# How far must an error bar stretch?

The hydrogen batch is finished: 20,000 variational Monte Carlo runs with a fixed nucleus and a trial function that is deliberately not the exact ground state. I cut each run into $B$ blocks and took its error bar from the scatter of the block means. Then I counted the runs that miss the trial function's own mean energy, known from quadrature, by more than three such bars.

The lines come from Student's law, which assumes independent Gaussian blocks. Panel (a) shows the relative excess of outliers over the normal rate. Panel (b) shows the multiplier that brings the outlier fraction back to its normal value.

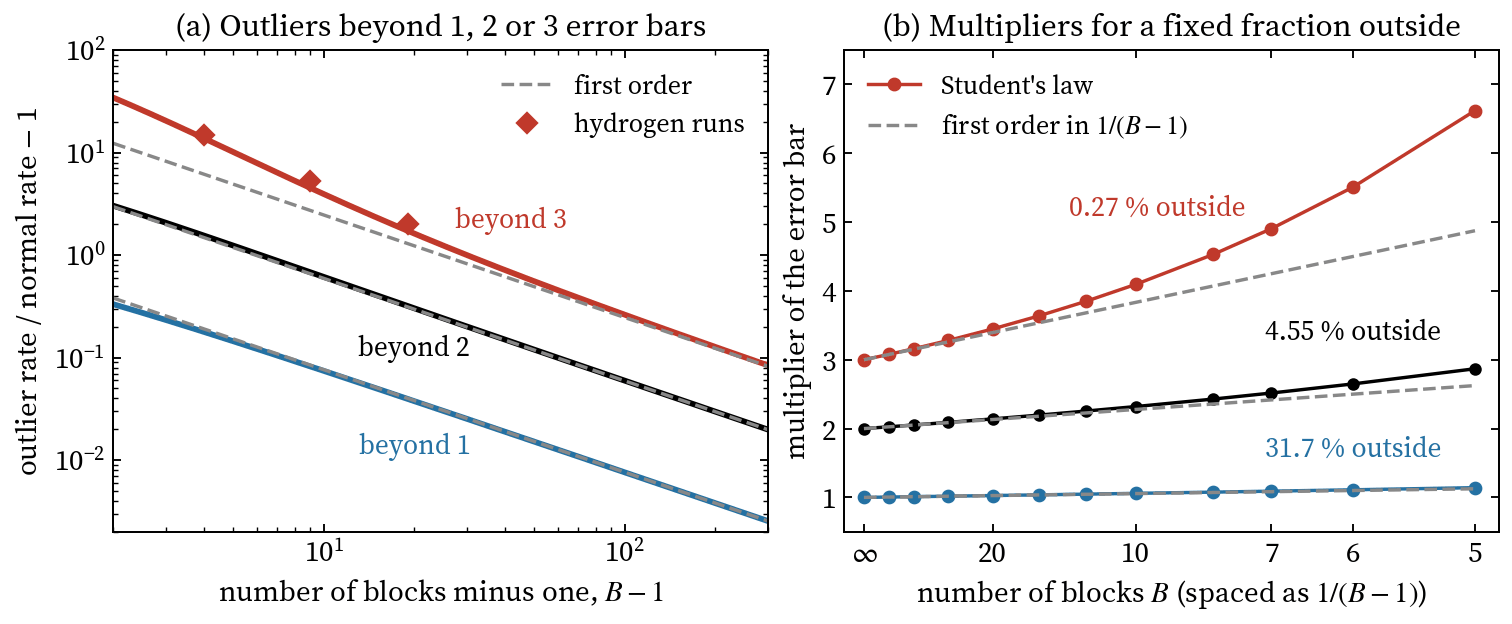

The red diamonds follow the red curve, if slightly high. Chance, correlated blocks or skewed block means could each do that, and these points don't separate them.

What catches my eye is the grey dashes. In (a) they are three parallel lines. In (b) they fan out, and the one starting at 3 climbs far more steeply than the one starting at 2. Does the higher threshold have more surplus outliers to get rid of?

## Counting the surplus

Take $B-1=10$ and read the dashes in (a). Beyond 3, the relative excess is about 2.5; beyond 2, about 0.6. These are multiples of very different normal rates, so convert them to fractions of all runs:

- beyond 3: $2.5\times0.27\,\% \approx 0.68\,\%$
- beyond 2: $0.6\times4.55\,\% \approx 2.7\,\%$

So the surplus beyond 3 is the *smaller* one, by a factor of four. Yet its multiplier has to move further.

Perhaps the reason is how thinly the runs are spread out there. Moving the threshold outwards by $\delta$ brings back only the runs in two strips of width $\delta$, one on each side. With the normal density $\varphi(k)=e^{-k^2/2}/\sqrt{2\pi}$, the strips hold a fraction $2\varphi(k)\,\delta$. Per unit of $\delta$ that is 10.8 % at $k=2$, but only 0.886 % at $k=3$. Hence

$$\delta_2\approx\frac{2.7}{10.8}=0.25,\qquad \delta_3\approx\frac{0.68}{0.886}\approx0.77 .$$

Now to (b). $B=11$ has no tick, but it lies just left of the 10, halfway between two dots. I laid a ruler there and read how far the two upper dashed lines have risen from their starting values. The strips pass the test. The blue line offers a third one, with $2\varphi(1)=48.4\,\%$ per unit.

## The Gaussian drops out

The surplus itself has a simple form. The squared error bar is right on average, but its relative variance is $2/(B-1)$. Bars that come out too small create more outliers than bars that come out too large remove. To first order, the surplus fraction is

$$\frac{\varphi(k)\,k(k^2+1)}{2(B-1)} .$$

Divide by $2\varphi(k)$, and the exponential disappears:

$$\delta\approx\frac{k(k^2+1)}{4(B-1)} .$$

I had expected a Gaussian tail to leave an exponential somewhere in the answer. It leaves a cubic. The surplus becomes rare far out, but so do the runs that each step of the threshold can recover, and the two rarities cancel. For $k=1,2,3$ the slopes in (b) should stand as $1:5:15$, and the dashed lines can be checked against that at the right edge.

The red dots show where the rule gives out. Follow them to the right and watch the gap above their dashes open. Two parts of my sum fail there. The surplus is larger than first order says, as the solid red curve in (a) shows, and the density is not flat across a wide strip. Both push the multiplier up. Student's thicker tail puts more runs in the strip and pulls it down, but for the red dots it doesn't win.

A rough guide to the flatness is $k\delta$, since the normal density falls by about $e^{-k\delta}$ over a short step. At $k=3$, $k\delta=0.5$ corresponds to $B-1=45$. In that part of (b), close to the left edge, dots and dashes are still together.

## Next case: five error bars

Suppose someone wants to flag only runs beyond five error bars, at the normal rate for five. How many blocks are needed before the proper multiplier is down to 5.1?

The slope is $5\times26/4=32.5$, so

$$B-1\approx\frac{32.5}{0.1}=325 .$$

That means about 326 blocks. Here $k\delta=0.5$ again, so the first-order rule should still be serviceable. The same allowance of 0.1 at three error bars takes only $7.5/0.1=75$, or 76 blocks.

One condition grows harder to meet on the way out: the block means must stay Gaussian in their effect on the far tail. My batch can't check that at five. The normal rate there is about $6\times10^{-7}$, which makes 0.01 expected outliers in 20,000 runs.